The Hugenholtz-Pines theorem and the plasma gap of a charged Bose gas

Problem. A Bose gas at zero temperature has a condensate. (a) Derive the relation between its chemical potential and its self-energies at zero wave vector and zero frequency. (b) Show that the spectrum is gapless when the pair potential is integrable. (c) For a charged gas, find what remains of the relation, and calculate the mode energy at lowest order.

Solution

1. Premises and conventions

P1. Spinless bosons of mass m occupy a periodic three-dimensional box of volume V. The field operator is ψ(r) = V^(−1/2) ∑_k a_k e^(ik·r), with [a_k, a†_p] = δ_kp. The number operator is N = ∑_k a†_k a_k, and the kinetic energy of one particle is t_k = ½ ħ²k²/m.

P2. The pair potential v(r) is real and isotropic, and I = ∫|v(r)| d³r is finite. Its Fourier transform is v_k = ∫v(r) e^(−ik·r) d³r. A rigid uniform background of density n_b adds the potential −n_b v_0 to each boson; for an uncharged gas n_b = 0. With chemical potential μ, the operator K = H − μN is

K = ∑_k (t_k − μ − n_b v_0) a†_k a_k + ½ ∑_(p,p′,q) (v_q/V) a†_(p+q) a†_(p′−q) a_(p′) a_p.  (1)

Each term has as many creation as annihilation operators, so [K, N] = 0.

P3. A source j fixes the phase of the condensate:

K_j = K − ∫(j*ψ + jψ†) d³r.  (2)

For uniform real j > 0, K_j is taken to have a non-degenerate ground state |0⟩, and the Green matrix of step 2 is taken to be invertible. Since K_j commutes with translations and inversion, |0⟩ has zero momentum. Since K_j is real in the occupation-number basis, |0⟩ can be chosen real. We write φ = ⟨ψ⟩ for the condensate amplitude, n₀ = |φ|² for the condensate density and n = ⟨N⟩/V for the total density.

P4. The "condensed limit" is V → ∞ followed by j → 0, at fixed μ. In this limit φ is taken to approach a positive value and n a finite one. This is the premise that a condensate exists.

P5. For part (b), the pair distribution is bounded: ⟨ψ†(0)ψ†(r)ψ(r)ψ(0)⟩ ≤ g n², with a constant g independent of r, V and j.

Part (a). The theorem

2. Green matrix and self-energies

Let τ be an imaginary time with the dimension of inverse energy, 0 ≤ τ ≤ β, and let B(τ) = e^(τK_j) B e^(−τK_j) for any operator B. Averages are thermal averages with K_j. The limit β → ∞ is taken before the other limits and turns them into ground-state averages.

Let A_k be the column with entries a_k and a†_(−k). The Beliaev Green matrix is

G(k,z) = −∫₀^β dτ e^(zτ) ⟨T A_k(τ) A†_k(0)⟩_c.  (3)

Here T orders in τ, the index c means that the product of the averages is subtracted, and z = 2πil/β with integer l. Real frequencies ω are reached by continuing z to ħω.

For free bosons G is diagonal, with entries 1/(z − t_k + μ) and 1/(−z − t_k + μ). Dyson's equation defines the self-energies as the additions to the inverse of this free matrix. With M = −G⁻¹ it reads

M₁₁ = −z + t_k − μ + Σ₁₁(k,z),
M₂₂ = z + t_k − μ + Σ₁₁(k,−z),
M₁₂ = M₂₁ = Σ₁₂(k,z).  (4)

The form of M₂₂ follows from (3) and inversion symmetry, and M₁₂ = M₂₁ follows from the reality of the matrix elements. Equation (4) fixes the sign of the anomalous self-energy Σ₁₂. The background potential is counted in Σ₁₁.

At z = 0 the two diagonal entries are equal. The eigenvectors of M are then (1, 1) and (1, −1), with eigenvalues

M₊(k) = t_k − μ + Σ₁₁(k,0) + Σ₁₂(k,0),
M₋(k) = t_k − μ + Σ₁₁(k,0) − Σ₁₂(k,0).  (5)

For real φ, a change (δφ, δφ*) along (1, 1) alters the modulus of the condensate, and a change along (1, −1) alters its phase.

3. The effective action generates M

Allow j to be complex and to depend on r and τ, and define

W[j, j*] = ln Tr T exp(−∫₀^β K_j dτ).

Its first derivatives are φ = δW/δj* and φ* = δW/δj. Its second derivatives are the connected averages in (3), so the response of (φ, φ*) to (j, j*) is the matrix −G. The effective action is the Legendre transform

Γ[φ, φ*] = ∫dτ d³r (j*φ + jφ*) − W.

When Γ is varied, the terms containing δj and δj* cancel against δW. What remains is

δΓ/δφ* = j,  δΓ/δφ = j*.  (6)

A second derivative of Γ is therefore the response of (j, j*) to (φ, φ*). By the chain rule this is the inverse of −G, which is M.

The component k = 0, z = 0 of a response describes uniform, static changes. For such fields write Γ = βV U(φ, φ*). Then

j = ∂U/∂φ*,  M₁₁(0,0) = ∂j/∂φ,  M₁₂(0,0) = ∂j/∂φ*,  (7)

where φ and φ* are treated as independent variables.

4. Invariance under a global phase rotation

Let R = e^(iαN), with α a real constant. The commutator [N, ψ] = −ψ gives RψR† = e^(−iα)ψ and Rψ†R† = e^(iα)ψ†, while [K, N] = 0 gives RKR† = K. Hence R turns K_j into the same operator with j replaced by e^(iα)j.

A unitary transformation leaves a trace unchanged, so W is the same for j and for e^(iα)j. The amplitude φ = δW/δj* then goes into e^(iα)φ, and the product j*φ is unchanged. Both parts of the Legendre transform are invariant, and so

Γ[e^(iα)φ, e^(−iα)φ*] = Γ[φ, φ*].

It follows that U is independent of the phase of φ. Thus U = u(n₀), a function of the single variable n₀ = φ*φ. With primes denoting derivatives with respect to n₀, (7) becomes

j = u′φ,
M₁₁(0,0) = u′ + n₀u″,
M₁₂(0,0) = φ²u″.  (8)

For real φ we have φ² = n₀, and u″ drops out of the difference:

M₁₁(0,0) − M₁₂(0,0) = u′ = j/φ.

Insert (4) with t_0 = 0. The result is a Ward identity, valid at finite V and j:

Σ₁₁(0,0) − Σ₁₂(0,0) − μ = j/φ.  (9)

In the condensed limit j vanishes while φ stays positive, so the right side tends to zero. This gives the Hugenholtz-Pines theorem,

μ = Σ₁₁(0,0) − Σ₁₂(0,0).  (10)

It rests on P1 to P4 and on the convention that φ is real. For a condensate of phase θ, (8) shows that Σ₁₂ in (10) must be replaced by e^(−2iθ)Σ₁₂.

By (5), the theorem says that M₋(0) = 0. The inverse Green matrix has a zero eigenvalue in the phase direction, so G is singular at k = 0, ω = 0.

5. The theorem order by order

No expansion in v was used in step 4. To see how (10) is satisfied in the formal perturbation series, write U as the free term −μn₀ plus the sum of one-particle-irreducible diagrams whose external legs are φ and φ*.

Each vertex of (1) has as many entering as leaving lines, and each internal line leaves one vertex and enters one. A diagram thus has equal numbers of legs φ and φ*, say s of each, and contributes b(φ*φ)^s to U, with b independent of φ.

At j = 0 the condition u′ = 0 equates μ to the derivative of the sum of diagrams. From this and from (7), the diagram contributes

s b n₀^(s−1) to μ,
s² b n₀^(s−1) to Σ₁₁(0,0),
s(s − 1) b n₀^(s−1) to Σ₁₂(0,0).

Since s² − s(s − 1) = s, relation (10) holds for the contributions of each diagram separately, and therefore at every order.

Part (b). The spectrum

6. The approach to k = 0

Equation (10) concerns the single point k = 0. A statement about the spectrum needs the behaviour at small non-zero k, which we now derive.

Let |ν⟩ be the excited eigenstates of K_j and E_ν > 0 their energies above the ground state. For an operator B that changes the momentum, so that ⟨B⟩ = 0, define the weights and the two sums

w_ν(B) = |⟨ν|B|0⟩|² + |⟨ν|B†|0⟩|²,
χ(B) = ∑_ν w_ν(B)/E_ν,
F(B) = ∑_ν w_ν(B) E_ν.  (11)

Inserting a complete set of states shows that χ(B) is the limit of ∫₀^β ⟨B(τ)B†(0)⟩ dτ for β → ∞; the two terms of the weight come from the two ends of the interval. The same insertion shows that

F(B) = ⟨[B†, [K_j, B]]⟩.

For k ≠ 0 introduce the phase and density operators

P_k = (a_k − a†_(−k))/(i√2),  ρ_k = ∑_p a†_p a_(p+k).

P_k is the component of A_k along (1, −1), so (3) and (5) give

χ(P_k) = 1/M₋(k).  (12)

In the same way 1/M₊(k) is χ of the operator (a_k + a†_(−k))/√2. Both eigenvalues are therefore positive.

Next expand the average of a commutator in eigenstates:

⟨[P_k, ρ†_k]⟩ = ∑_ν (⟨0|P_k|ν⟩⟨ν|ρ†_k|0⟩ − ⟨0|ρ†_k|ν⟩⟨ν|P_k|0⟩).

In each term divide the matrix element of P_k by √E_ν and multiply that of ρ†_k by √E_ν. The Cauchy-Schwarz inequality then yields Bogoliubov's inequality,

|⟨[P_k, ρ†_k]⟩|² ≤ χ(P_k) F(ρ_k).  (13)

For the left side, [a_k, ρ†_k] = a_0 and [a†_(−k), ρ†_k] = −a†_0. Thus [P_k, ρ†_k] = (a_0 + a†_0)/(i√2). Since ⟨a_0⟩ = φ√V, the left side equals 2n₀V.

For F(ρ_k), take the terms of K_j in turn. The number operator commutes with ρ_k. So does the interaction, because both are functions of the particle positions. The kinetic term gives the double commutator

∑_p (t_(p+k) + t_(p−k) − 2t_p) a†_p a_p = 2t_k N.

The source term −j√V (a_0 + a†_0) gives the double commutator j√V (a_0 + a†_0), whose average is 2jφV. Hence F(ρ_k) = 2(n t_k + jφ)V.

Putting these results and (12) into (13),

0 < M₋(k) ≤ (n/n₀) t_k + j/φ.  (14)

At k = 0 the right side reduces to the value j/φ found in (9). In the condensed limit, (14) and (5) give

−t_k ≤ Σ₁₁(k,0) − Σ₁₂(k,0) − μ ≤ (n/n₀ − 1) t_k.

Both bounds vanish as k → 0, so the theorem also holds as a limit:

μ = lim_(k→0) [Σ₁₁(k,0) − Σ₁₂(k,0)].  (15)

Moreover −G₁₁(k,0) = ½(1/M₊ + 1/M₋). In the condensed limit this implies

−G₁₁(k,0) ≥ n₀/(2n t_k).  (16)

The static Green function diverges at least as fast as 1/k².

7. Absence of a gap

By (11), χ(P_k) can diverge because energies E_ν tend to zero or because weights grow without bound. We show that if F(P_k) stays bounded while χ(P_k) diverges, some of the energies must tend to zero.

Let Δ_k be the lowest E_ν with w_ν(P_k) ≠ 0. It is the energy of an excitation of momentum ±ħk that appears in G. For each contributing state E_ν ≥ Δ_k²/E_ν. Multiplying by the weights and summing gives F(P_k) ≥ Δ_k² χ(P_k), that is,

Δ_k² ≤ F(P_k) M₋(k).  (17)

We now calculate F(P_k). The source is linear in the operators and drops out of this double commutator. From (1),

[a_k, K] = (t_k − μ − n_b v_0) a_k + (1/V) ∑_(p,q) v_q a†_(p+q) a_p a_(k+q).

One more commutator gives

[[a_k, K], a†_k] = t_k − μ + (N/V − n_b) v_0 + (1/V) ∑_p v_(p−k) a†_p a_p,
[a_(−k), [a_k, K]] = (1/V) ∑_p v_(p−k) a_p a_(−p).

The operator [P†_k, [K, P_k]] is half the sum of four terms: the first expression for k and for −k, the second expression, and its adjoint. The averages are real and even in k. Transforming the sums over p to position space, we obtain

F(P_k) = t_k − μ + (n − n_b) v_0 + ∫v(r) cos(k·r) [⟨ψ†(r)ψ(0)⟩ + ⟨ψ(r)ψ(0)⟩] d³r.  (18)

The Cauchy-Schwarz inequality gives |⟨ψ†(r)ψ(0)⟩| ≤ n and, with P5, |⟨ψ(r)ψ(0)⟩| ≤ n√g. Also |v_0| ≤ I. Therefore

F(P_k) ≤ t_k + C,  C = |μ| + [|n − n_b| + n(1 + √g)] I.

The constant C is finite by P2 and independent of k. Combining this with (14) and (17) in the condensed limit,

Δ_k² ≤ (n/n₀) t_k (t_k + C).  (19)

Thus Δ_k tends to zero at least as fast as k. Under P1 to P5 the spectrum is gapless. The finiteness of I enters through C in (19), whereas the bound (14) does not contain the potential.

Part (c). The charged gas

8. The Coulomb limit

Let the bosons have charge Q and move in a medium of relative permittivity ε_r, with a background of opposite charge. In SI units, with ε₀ the vacuum permittivity, introduce a screening wave number κ > 0:

v(r) = Q² e^(−κr)/(4πε₀ε_r r),  v_k = Q²/[ε₀ε_r(k² + κ²)].  (20)

Then I = v_0 = Q²/(ε₀ε_r κ²) is finite and P2 holds. Choose μ so that the gas is neutral, n = n_b. The Coulomb gas is defined by the limit κ → 0 at fixed k ≠ 0, and we assume that n₀ stays positive in it.

The bound (14) holds for every κ, so (15) and (16) carry over to the Coulomb gas. The constant C, however, grows as 1/κ², and (19) no longer forces Δ_k to vanish.

The term responsible can be identified in (18). Each of the two correlation functions contains the condensate part n₀, and together these contribute 2n₀v_k to F(P_k). At κ = 0 the contribution of this term to the bound (n/n₀) t_k F(P_k) on Δ_k² is

2n v_k t_k = (ħω_p)²,  ω_p² = nQ²/(ε₀ε_r m).  (21)

The Coulomb pole 1/k² cancels the factor k² of the kinetic energy and leaves the square of the plasma energy ħω_p.

9. The mode at lowest order

At lowest (Bogoliubov) order, Γ is the sum of the diagrams without loops, which is the classical action belonging to (1). For uniform fields,

u(n₀) = −(μ + n_b v_0) n₀ + ½ v_0 n₀².

The condition u′ = 0 gives μ = (n₀ − n_b) v_0. The density at this order is n = −∂u/∂μ = n₀, so neutrality means μ = 0.

To find the self-energies, replace φ by φ + δφ(r). The density changes by φ(δφ + δφ*) + |δφ|². With η = δφ + δφ*, the terms of second order in the interaction and background energies are

(n₀ − n_b) v_0 ∫|δφ|² d³r + ½ n₀ ∬ η(r) v(r − r′) η(r′) d³r d³r′.

Taking second derivatives as in step 3,

Σ₁₁(k,z) = (n₀ − n_b) v_0 + n₀v_k,  Σ₁₂(k,z) = n₀v_k.  (22)

Their difference is (n₀ − n_b) v_0 = μ, which verifies the theorem at this order. At κ = 0 each self-energy diverges as 1/k², while the difference stays equal to μ, as (15) requires.

Inserting (22) into (4) and (5) gives M₋ = t_k and M₊ = t_k + 2n₀v_k, and

det M = (t_k + n₀v_k)² − z² − (n₀v_k)² = M₊M₋ − z².

Inverting the matrix,

G₁₁(k,z) = (z + t_k + n₀v_k)/[z² − (ħω_k)²],
(ħω_k)² = M₊M₋ = t_k (t_k + 2n₀v_k).  (23)

With (20) and n₀ = n, the pole lies at

(ħω_k)² = t_k² + (ħω_p)² k²/(k² + κ²).  (24)

For κ > 0 and k → 0, this is a sound wave, ω_k/k → c_s with c_s = ω_p/κ. It is gapless, in agreement with step 7.

For κ = 0, (24) becomes (ħω_k)² = t_k² + (ħω_p)², and ω_k → ω_p as k → 0. The limits k → 0 and κ → 0 do not commute. In the Coulomb gas M₋ = t_k vanishes as k → 0, as (15) demands, but M₊ diverges as 1/k², and their product tends to (ħω_p)².

The gap is consistent with the static divergence (16). By (23), the residue of G₁₁ at z = ħω_k is

Z_k = (ħω_k + t_k + n₀v_k)/(2ħω_k),

and the residue at z = −ħω_k is 1 − Z_k. Hence −G₁₁(k,0) = (2Z_k − 1)/(ħω_k). For κ = 0 and k → 0, the product t_k Z_k tends to ħω_p/4, so −t_k G₁₁(k,0) tends to ½, the value of the bound (16) for n₀ = n. The divergence comes from the growing weight of a mode of finite energy.

10. Numerical illustration

Take a model gas with these assumed parameters: charge Q = 2 e, where e is the elementary charge; mass m = 0.5 m_e, where m_e is the electron mass; density n = n_b = 10²⁰ cm⁻³; and relative permittivity ε_r = 100. For the screened case assume κ = 0.1 nm⁻¹. All results are those of this model at the order of step 9, where n₀ = n and μ = 0.

Equation (21) gives

ω_p = 1.60 × 10¹⁴ s⁻¹,  ħω_p = 105 meV.

The sound velocity of the screened gas is c_s = ω_p/κ = 1.60 × 10⁶ m/s.

The table follows from (22) and (23). Its third column is the common value of Σ₁₁ and Σ₁₂ in the Coulomb gas.

k (nm⁻¹) | M₋ = t_k (meV) | Σ₁₁ = Σ₁₂, Coulomb (meV) | ħω_k, Coulomb (meV) | ħω_k, screened (meV)
1 | 76.2 | 72.4 | 129.8 | 129.3
0.1 | 0.762 | 7240 | 105.0 | 74.27
0.01 | 0.00762 | 7.24 × 10⁵ | 105.0 | 10.45
0.001 | 7.62 × 10⁻⁵ | 7.24 × 10⁷ | 105.0 | 1.050

In the last row the screened mode has the energy of a sound quantum, ħc_s k = 1.05 meV. At the same wave number the Coulomb gas has M₋ = 7.62 × 10⁻⁵ meV and M₊ = 1.45 × 10⁸ meV. Their geometric mean is 105 meV, the plasma energy.

Both gases satisfy the Hugenholtz-Pines relation and have the same vanishing eigenvalue M₋ = t_k. In the screened gas M₊ stays finite and the mode is gapless. In the Coulomb gas the pole of v_k makes M₊ diverge and lifts the mode to ħω_p.

How does the gapless sound wave turn into the plasma mode as the screening is removed? The figure shows ħω_k from (24) on logarithmic axes, with Q, m, n and ε_r as above, for κ = 0.1, 0.01 and 0.001 nm⁻¹ and for the Coulomb gas. Each screened curve follows the Coulomb curve for k ≫ κ and falls in proportion to k for k ≪ κ, so a smaller κ extends the plateau at ħω_p = 105 meV to smaller k, but only κ = 0 leaves a gap.

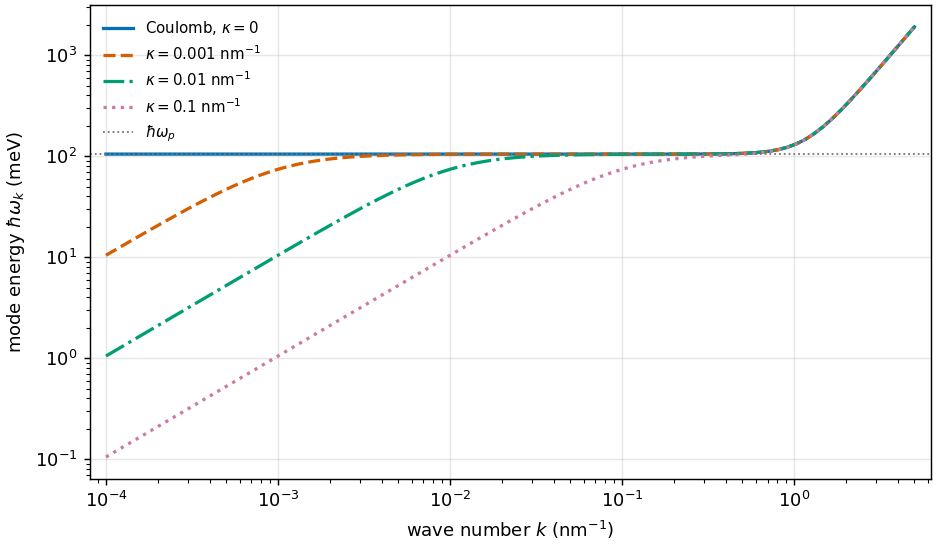

